# Carbon–carbon interaction parameter in an fcc metal film: a missing geometric term

## The model and its conventions

A model metal film in a contact stack has the fcc structure and holds dissolved carbon at 1273 K. Carbon atoms occupy octahedral interstices, at most one atom to a site. With iron as the metal, this is a lattice model of carbon in austenite.

The film contains $N_M$ metal atoms, $N_C$ carbon atoms and $bN_M$ interstitial sites. Two measures of composition are needed, the site fraction $y$ and the mole fraction $x$:

$$y=\frac{N_C}{bN_M},\qquad x=\frac{N_C}{N_M+N_C}.$$

The octahedral sites of an fcc crystal are the metal positions shifted by half a cube edge. They therefore form an fcc lattice of their own, with $b=1$ and 12 nearest neighbours to each site.

Two carbon atoms in the $n$-th shell of each other have the energy $w_n$, measured from the same two atoms far apart in the metal. Positive $w_n$ means repulsion. A site has $Z_n$ interstitial sites in its $n$-th shell. The lattice is rigid, the energies add in pairs, have finite range and do not depend on composition. The sum that carries the interactions is

$$S=\sum_n Z_n\left[1-e^{-w_n/kT}\right].$$

Let $\mu$ be the chemical potential of carbon and $g_0$ the free energy of one isolated carbon atom on a given site. Define $z=e^{(\mu-g_0)/kT}$. The activity is $a=bz$, which makes $a/x\to1$ at infinite dilution. The activity coefficient is $\gamma=a/x$, and the interaction parameter is

$$\varepsilon_C^C=\left(\frac{\partial\ln\gamma}{\partial x}\right)_{x\to0}.$$

## The balance for a central site

Choose one site and fix an arrangement of carbon on all the others. Filling the chosen site multiplies the statistical weight by $z\,e^{-E/kT}$, where $E$ is the sum of its pair energies. Summing over all arrangements gives

$$\frac{y}{1-y}=z\left\langle e^{-E/kT}\right\rangle_0 ,$$

where the average runs over arrangements with the chosen site empty.

In a dilute solution each neighbouring site is filled with probability $y+O(y^2)$, and two of them are filled together with a probability of order $y^2$. A single neighbour in shell $n$ changes the averaged factor from 1 to $e^{-w_n/kT}$. Hence

$$\frac{y}{1-y}=z\left[1-Sy+O(y^2)\right],$$

and, after taking logarithms,

$$\ln z=\ln\frac{y}{1-y}+Sy+O(y^2). \tag{1}$$

What remains is to express equation (1) in the mole fraction.

## The attempt that goes wrong

**This attempt is wrong, and so is its answer.**

The solution is dilute, so the site ratio is replaced by its leading term:

$$\frac{y}{1-y}\approx\frac{x}{b}. \tag{2, wrong}$$

In the interaction term, $y$ is replaced by $x/b$. Equation (1) becomes

$$\ln z=\ln\frac{x}{b}+\frac{S}{b}\,x .$$

With $a=bz$ this gives $\ln\gamma=(S/b)\,x$, and therefore

$$\varepsilon_C^C=\frac{1}{b}\sum_nZ_n\left[1-e^{-w_n/kT}\right]. \tag{3, wrong}$$

For nearest neighbours in the fcc film it reads $12\left[1-e^{-w/kT}\right]$. Take an assumed repulsion $w=$ 0.08 eV. The thermal energy $kT$ is 0.110 eV, and the attempt returns $\varepsilon_C^C=$ 6.21. This number is wrong.

## The symptom

Set every $w_n$ to zero. Equation (3) then gives $\varepsilon_C^C=0$, as if each new carbon atom could ignore those already present. Counting arrangements tests this claim.

Without pair energies, $N_C$ atoms on $B=bN_M$ sites have $\Omega(N_C)=\binom{B}{N_C}$ arrangements of equal energy. The free energy is $N_Cg_0-kT\ln\Omega(N_C)$. Adding one atom at fixed $N_M$ changes it by $\mu$, so

$$z=\frac{\Omega(N_C)}{\Omega(N_C+1)}=\frac{N_C+1}{B-N_C}\;\longrightarrow\;\frac{N_C}{B-N_C}$$

for a large film. With $b=1$, division of numerator and denominator by $N_M+N_C$ gives

$$a=\frac{x}{1-2x},\qquad \gamma=\frac{1}{1-2x}.$$

The slope of $\ln\gamma$ at $x=0$ is 2, not 0. At $x=$ 0.02 the count gives $\gamma=$ 1.042, whereas equation (3) gives $\gamma=1$. A term that does not depend on the pair energies has been lost.

## The faulty line

The fault is equation (2). The interaction term $Sy$ is of first order in $x$. The logarithm of the site ratio must therefore be kept to first order as well, since $\varepsilon_C^C$ is the coefficient of that order. Equation (2) keeps the leading term alone and discards two contributions:

- The site fraction refers to metal atoms, and the mole fraction to all atoms. This gives $\ln y=\ln(x/b)+x+O(x^2)$.
- A filled site cannot take another atom. This gives $-\ln(1-y)=x/b+O(x^2)$.

Their sum is $(1+1/b)\,x$, of the same order as the interaction term.

## The mended derivation

From the definitions, $N_C/N_M=x/(1-x)$, so

$$y=\frac{x}{b(1-x)} .$$

The site ratio follows without approximation:

$$\frac{y}{1-y}=\frac{x}{b(1-x)-x}=\frac{x}{b-(1+b)x}. \tag{4}$$

Its logarithm is

$$\ln\frac{y}{1-y}=\ln\frac{x}{b}-\ln\left[1-\left(1+\frac1b\right)x\right]
=\ln\frac{x}{b}+\left(1+\frac1b\right)x+O(x^2).$$

In the interaction term, $y=x/b+O(x^2)$ is sufficient, because $Sy$ has no term of order zero. Equation (1) now gives

$$\ln\gamma=\ln\frac{bz}{x}=\left(1+\frac1b+\frac{S}{b}\right)x+O(x^2).$$

The interaction parameter is

$$\boxed{\;\varepsilon_C^C=1+\frac1b+\frac1b\sum_nZ_n\left[1-e^{-w_n/kT}\right]\;} \tag{5}$$

For nearest neighbours on the octahedral sites of an fcc metal,

$$\varepsilon_C^C=2+12\left[1-e^{-w/kT}\right]. \tag{6}$$

At $w=0$ this gives 2, in agreement with the count.

## A check with the interaction switched on

Equation (6) can be tested on a small system whose partition function is a finite sum. Take a group of 13 sites, each a neighbour of the other 12, and consider many independent groups with one metal atom per site. Write $q=e^{-w/kT}$. A group with $n$ carbon atoms contains $n(n-1)/2$ pairs, so

$$\Xi=\sum_{n=0}^{13}\binom{13}{n}z^n q^{\,n(n-1)/2}.$$

The site fraction is $y=(z/13)\,\partial\ln\Xi/\partial z$. Expansion to second order gives

$$\ln\Xi=13z+\left[\binom{13}{2}q-\frac{13^2}{2}\right]z^2+\dots,\qquad y=z+(12q-13)z^2+\dots$$

Thus $\ln(z/y)=(13-12q)\,y+\dots$. Conversion to mole fraction with $b=1$ adds $x$, and

$$\varepsilon_C^C=14-12q=2+12(1-q),$$

which is equation (6).

## Pairs for which the sum stands alone

The bare sum $S$ is the right answer for two other kinds of pair. In both, $w_n$ is again the energy of the pair in shell $n$ relative to the two solutes far apart.

**Interstitial $i$ with substitutional $j$.** Here $Z_n$ counts metal sites around the interstice. The central site sees a fraction $x_j$ of these sites filled with $j$ as $x_i\to0$, which contributes $S_{ij}x_j$ to $\ln\gamma_i$. With $N_M$ now counting all atoms on metal sites, $y_i=x_i/[b(1-x_i)]$ contains no $x_j$. The conversion adds nothing to the derivative with respect to $x_j$, so $\varepsilon_i^j=S_{ij}$.

**Substitutional $i$ with substitutional $j$.** A solute atom replaces a metal atom, and the balance for a central site becomes

$$\frac{x_i}{x_M}=e^{(\mu_i-\mu_M-g_i)/kT}\left[1-\sum_jS_{ij}x_j+\dots\right],$$

where $g_i$ is the free energy of replacing one metal atom by $i$ on a given site of the pure metal. The Gibbs–Duhem equation at fixed temperature and pressure gives $\mu_M=\mu_M^\circ+kT\ln x_M$ to first order in the solutes. The two terms in $\ln x_M$ cancel, leaving $\ln\gamma_i=\sum_jS_{ij}x_j$ and

$$\varepsilon_i^j=\sum_nZ_n\left[1-e^{-w_n/kT}\right],$$

with $j=i$ included. For two interstitial atoms of the same kind there is no such cancellation, and $1+1/b$ remains.

## The size of the error at 1273 K

The slip lowers $\varepsilon_C^C$ by $1+1/b$, which is 2 in the fcc film, whatever the temperature and pair energy. The table uses the assumed repulsion of 0.08 eV and the first-order law $\ln\gamma=\varepsilon_C^Cx$ at $x=$ 0.02.

| Quantity | Mended | With the slip |
|---|---|---|
| $\varepsilon_C^C$ | 8.21 | 6.21 |
| $\gamma$ | 1.18 | 1.13 |

The interaction parameter of the model comes out 24.4 percent too low, and the carbon activity 3.92 percent too low.

The error also enters when a pair energy is extracted from a known $\varepsilon_C^C$. Equating the mended value to the wrong expression $12\left[1-e^{-w'/kT}\right]$ gives

$$e^{-w'/kT}=e^{-w/kT}-\frac16 ,$$

provided the right-hand side is positive. The extracted $w'$ then exceeds $w$. For the model film, $w'$ is 0.127 eV instead of 0.08 eV, a factor of 1.58.

For weak attraction the slip reverses the sign of the interaction parameter. Equation (6) is positive as long as $e^{-w/kT}<7/6$, whereas the wrong expression is negative for every $w<0$. The signs therefore disagree in the interval

$$-kT\ln\frac76<w<0 ,$$

whose lower end lies at −0.0169 eV at 1273 K. In this interval carbon atoms attract each other, yet $\gamma$ rises with the first additions of carbon, because the geometric term outweighs the attraction.

The comparison of signs between equation (6) and the wrong expression is drawn here as $\varepsilon_C^C$ against the nearest-neighbour pair energy $w$, with the temperature held at 1273 K. The two curves keep a constant vertical distance of 2, so the mended one crosses zero at $w=-kT\ln(7/6)$ and the wrong one only at $w=0$. Between these crossings the mended parameter is positive and the wrong one negative.

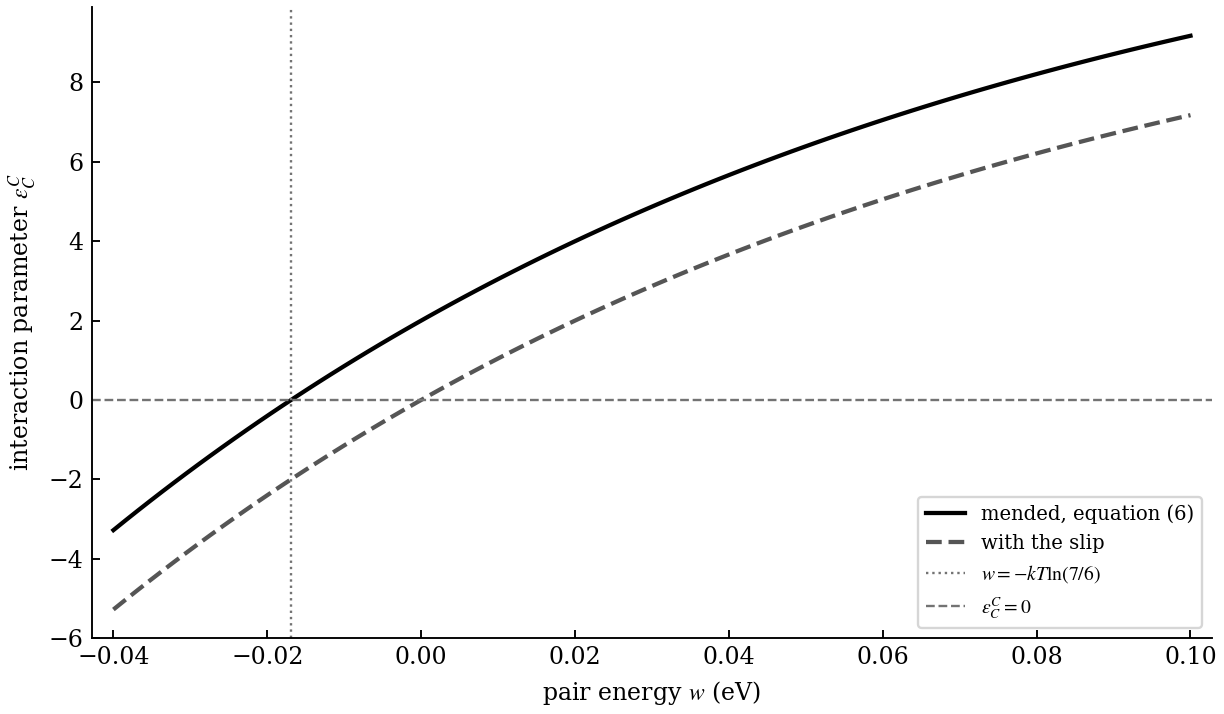

